# Fractional exclusion statistics and polarised Haldane–Shastry spinons: solution key

## Question

A group of $G$ states of energy $\varepsilon$ holds $N$ particles with exclusion parameter $g>0$ in
$$\Omega=\frac{[G+(N-1)(1-g)]!}{N!\,[G-gN-(1-g)]!}$$
ways. Temperature is $T$, chemical potential $\mu$, and $n=N/G$ with $G\to\infty$.

(a) Reduce the problem to dimensionless variables and find $n$ and its fluctuation.
(b) Find the limits in energy and the crossover.
(c) Find the limits in $g$.
(d) Find the low-temperature expansion for a smooth density of states.
(e) Apply the results to spin-polarised spinons of the Haldane–Shastry chain, $g=1/2$.
(f) Evaluate the magnetisation numerically.

## (a) Dimensional analysis and distribution

The energies $\varepsilon-\mu$ and $kT$ form one dimensionless group, $x=(\varepsilon-\mu)/kT$. Hence $n=n_g(x)$.

Stirling's formula gives the entropy per state
$$\frac{S}{kG}=[1+(1-g)n]\ln[1+(1-g)n]-n\ln n-(1-gn)\ln(1-gn).$$
Maximising $S/k-xN$ gives
$$g\ln(1-gn)+(1-g)\ln[1+(1-g)n]-\ln n=x.$$
With $w=1/n-g$, one has $1-gn=nw$ and $1+(1-g)n=n(1+w)$. The powers of $n$ cancel:
$$n=\frac1{w+g},\qquad w^g(1+w)^{1-g}=e^{x}.$$
Since $w>0$, $n<1/g$. The second derivative of the entropy per state is $-1/V$, where
$$V=n(1-gn)[1+(1-g)n]>0,$$
so the stationary point is a maximum. The grand-canonical variance of $N$ per state is $-dn/dx=V$.

For $g=1/2$ (semions), $w(1+w)=e^{2x}$ yields
$$n=\frac1{\sqrt{1/4+e^{2x}}}.$$

## (b) Limits in energy

**Dilute side, $x\to+\infty$.** Write the condition as $\ln w+(1-g)\ln(1+1/w)=x$. Then $w=e^x-(1-g)+O(e^{-x})$ and
$$n=e^{-x}-(2g-1)e^{-2x}+O(e^{-3x}).$$
For semions the second term vanishes, and the closed form gives $n=e^{-x}-e^{-3x}/8+\dots$

**Filled side, $x\to-\infty$.** Here $w\simeq e^{x/g}$, so
$$n=\frac1g-\frac{e^{x/g}}{g^2}+\dots$$
At $T=0$ the occupation is a step of height $1/g$. For semions $n=2-4e^{2x}+\dots$

**Crossover.** Define it by half filling, $gn=1/2$, which means $w=g$:
$$x_h=g\ln g+(1-g)\ln(1+g).$$
The slope there is $V=(1+g)/(8g^2)$. The step height divided by this slope is the width $\Delta x=8g/(1+g)$. For semions $x_h=\tfrac12\ln\tfrac34=$ −0.144 and $\Delta x=8/3$.

| $x$ | semion $n$ | two-term limit |
|---|---|---|
| $-2$ | 1.9305 | 1.9267 |
| $0$ | 0.89443 | crossover |
| $2$ | 0.13503 | 0.13503 |

## (c) Limits in $g$

**Small $g$, fixed $x>0$.** Put $n_B=1/(e^x-1)$. Expanding the condition about $w=e^x-1$ gives $\delta w=-g\,e^x\ln(1-e^{-x})$, hence
$$n=n_B-g\,n_B^2\left[1-e^x\ln(1-e^{-x})\right]+O(g^2).$$

**Small $g$, fixed $x<0$.** The filled-side result applies: $n=1/g$ with correction $-e^{x/g}/g^2$.

**Between them.** Set $w=gu$ and $y=x/g-\ln g$. Division of the condition by $g$ gives
$$\ln u+u=y+O(gu+gu^2).$$
With the Lambert function $W_0$, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0\ge0$ for $z\ge0$,
$$gn\simeq\frac1{1+W_0(e^{y})},\qquad gu^2\to0.$$
Half filling lies at $y=1$, or $x=g(1+\ln g)$, which agrees with the small-$g$ form of $x_h$.

**Large $g$.** Replacing $w$ by $1/w$, $g$ by $1/g$ and $x$ by $-x/g$ preserves the condition. This gives the duality
$$g\,n_g(x)+\frac1g\,n_{1/g}(-x/g)=1.$$
Applying the small-parameter form to the second term gives, at fixed $x$,
$$gn_g(x)\simeq1-\frac1{1+W_0(ge^{-x})},\qquad g\to\infty.$$
Thus $gn\to1$, with a correction that vanishes as $1/\ln g$. Half filling moves to $x\simeq\ln g-1$.

## (d) Low temperature

Let $\lambda=\ln(1+1/w)$. From $dx=(w+g)\,dw/[w(1+w)]$ follow
$$n\,dx=-d\lambda,\qquad x=f(\lambda)-g\lambda,\qquad f=-\ln(1-e^{-\lambda}).$$
Define the moments of the deviation from the step,
$$M_r=\int_{-\infty}^{\infty}x^r\left[n-\frac{\theta(-x)}g\right]dx.$$
As the lower cutoff in $x$ goes to $-\infty$, it corresponds to $x=-g\lambda$, and the step integrals cancel the pure powers of $\lambda$. Therefore
$$M_0=0,\qquad M_1=\int_0^\infty f\,d\lambda=\frac{\pi^2}6,$$
$$M_2=\int_0^\infty(f^2-2g\lambda f)\,d\lambda=2(1-g)\zeta(3).$$
The last line uses $\int f^2d\lambda=2\zeta(3)$ and $\int\lambda f\,d\lambda=\zeta(3)$.

For a density of states $\nu$ that is smooth around $\mu$, with band edges many $kT$ away, Taylor expansion gives
$$\int\nu n\,d\varepsilon=\frac1g\int^{\mu}\nu\,d\varepsilon+\frac{\pi^2}6(kT)^2\nu'(\mu)+(1-g)\zeta(3)(kT)^3\nu''(\mu)+\dots$$
The quadratic coefficient is independent of $g$; the cubic one vanishes at $g=1$.

## (e) Polarised spinons

**Model.** For $N_a$ sites and $J>0$,
$$H=J\sum_{i<j}\frac{(\pi/N_a)^2}{\sin^2[\pi(i-j)/N_a]}\,\mathbf S_i\cdot\mathbf S_j-h\sum_iS_i^z .$$
Spins are in units of $\hbar$, and $h$ is the Zeeman energy of one spin flip. By Haldane's spectrum, the highest-weight states of the Yangian multiplets are labelled by integers $m_j$ from 1 to $N_a-1$, no two consecutive. Relative to the ferromagnetic state, each integer contributes
$$h-J\frac{\pi^2m_j(N_a-m_j)}{N_a^2}.$$
The ensemble is restricted to these states, in which all $N=N_a-2M$ spinons point up, $M$ being the number of integers. All results below belong to this sector as $N_a\to\infty$.

The ban on neighbours gives the count $\Omega$ with $g=2$ for the integers. Duality turns it into $g=1/2$ for the spinons. With $q=\pi m/N_a$,
$$x=\frac{e(q)-h/2}{kT},\qquad e(q)=\frac J2q(\pi-q),\qquad 0<q<\pi,$$
and there are $N_a\,dq/2\pi$ spinon states in $dq$. The magnetisation per site is
$$m=\frac N{2N_a}=\frac1{4\pi}\int_0^\pi n(x)\,dq .$$
Dimensional analysis leaves $m=F(kT/J,\,h/J)$.

**Zero temperature.** States with $e<h/2$ hold $n=2$. With $h_c=\pi^2J/4$ and $0\le h\le h_c$,
$$m_0=\frac12\left(1-\sqrt{1-h/h_c}\right).$$
For $h\ll h_c$, $m_0=h/(\pi^2J)+h^2/(\pi^4J^2)+\dots$; near saturation the deficit is $\tfrac12\sqrt{1-h/h_c}$.

**Low temperature.** Let $v=de/dq$ at $e=h/2$ on the branch $q<\pi/2$, so $v=\tfrac{\pi J}2\sqrt{1-h/h_c}$. Both branches together give $\nu=1/(\pi v)$ per site. Since $dv/de=-J/v$, one finds $\nu'=J/(\pi v^3)$ and $\nu''=3J^2/(\pi v^5)$. Part (d) then gives
$$m=m_0+\frac{\pi J(kT)^2}{12v^3}+\frac{3\zeta(3)J^2(kT)^3}{4\pi v^5}+\dots$$
The conditions are $kT\ll h/2$ and $kT\ll(h_c-h)/2$. These two energies mark the crossovers.

**Weak field, $h,kT\ll J$.** Near the band bottom $e\simeq\pi Jq/2$. The relation $\int n\,dx=\lambda$ and the semion identity $2\sinh(\lambda/2)=e^{-x}$ give
$$m\simeq\frac{2kT}{\pi^2J}\,\operatorname{arsinh}\!\left(\tfrac12e^{h/2kT}\right).$$
For $h\gg kT$ this becomes $[h+2kTe^{-h/kT}]/(\pi^2J)$. For $h\ll kT$ it becomes $\{2kT\ln[(1+\sqrt5)/2]+h/\sqrt5\}/(\pi^2J)$. The value at $h=0$ is nonzero because the sector contains up-spinons alone.

**Saturation field, $h=h_c$, $kT\ll J$.** Now $x=-J(q-\pi/2)^2/2kT$. Rescaling $q-\pi/2=t\sqrt{2kT/J}$ gives
$$\frac12-m\simeq\frac1\pi\sqrt{\frac{2kT}J}\int_0^\infty\left[1-\frac1{\sqrt{1+4e^{-2t^2}}}\right]dt,$$
where the integral equals 0.476.

**High temperature, $kT\gg J$, fixed $h/kT$.** Put $n_0=2/\sqrt{1+4e^{-h/kT}}$. The band average of $e$ is $\pi^2J/12$, and $dn/dx=-n(1-n^2/4)$, so
$$m=\frac{n_0}4-\frac{\pi^2J}{48kT}\,n_0\left(1-\frac{n_0^2}4\right)+O\!\left[(J/kT)^2\right].$$

## (f) Numbers

Take an assumed exchange $J=$ 10 meV and a given Zeeman energy $h=$ 10 meV. Then:

- $h_c=$ 24.7 meV, $v=$ 12.1 meV and $m_0=$ 0.11441.
- The crossover temperatures are $h/2k=$ 58.0 K and $(h_c-h)/2k=$ 85.1 K.
- At 5 K the quadratic and cubic terms add 2.73 × 10⁻⁴ and 8.80 × 10⁻⁶ to $m_0$.

| $T$ (K) | $m$ from the integral | $m$ from the expansion |
|---|---|---|
| 5 | 0.11470 | 0.11469 |
| 60 | 0.15020 | crossover |
| 2000 | 0.22029 | 0.22019 |

At the lowest temperature $kT$ is below one tenth of both crossover energies; at the highest, $J$ is below one tenth of $kT$. These values belong to the polarised model with the assumed $J$.

The magnetisation per site $m$ is plotted against the Zeeman energy $h$ at zero temperature and at three finite temperatures, with $J=$ 10 meV held fixed. At $T=0$ it rises ever more steeply to saturation at $h_c$, where the curve has a kink. Heating rounds off this kink, raising $m$ at $h=0$ and lowering it at $h_c$.

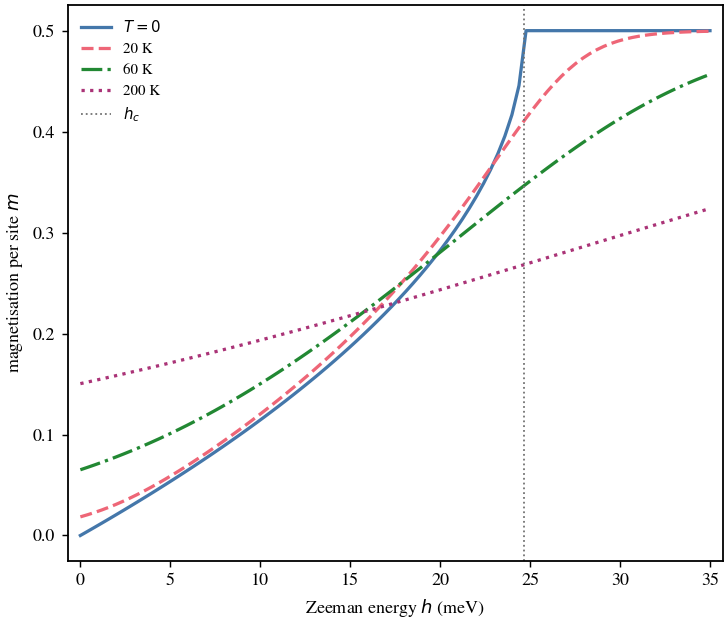

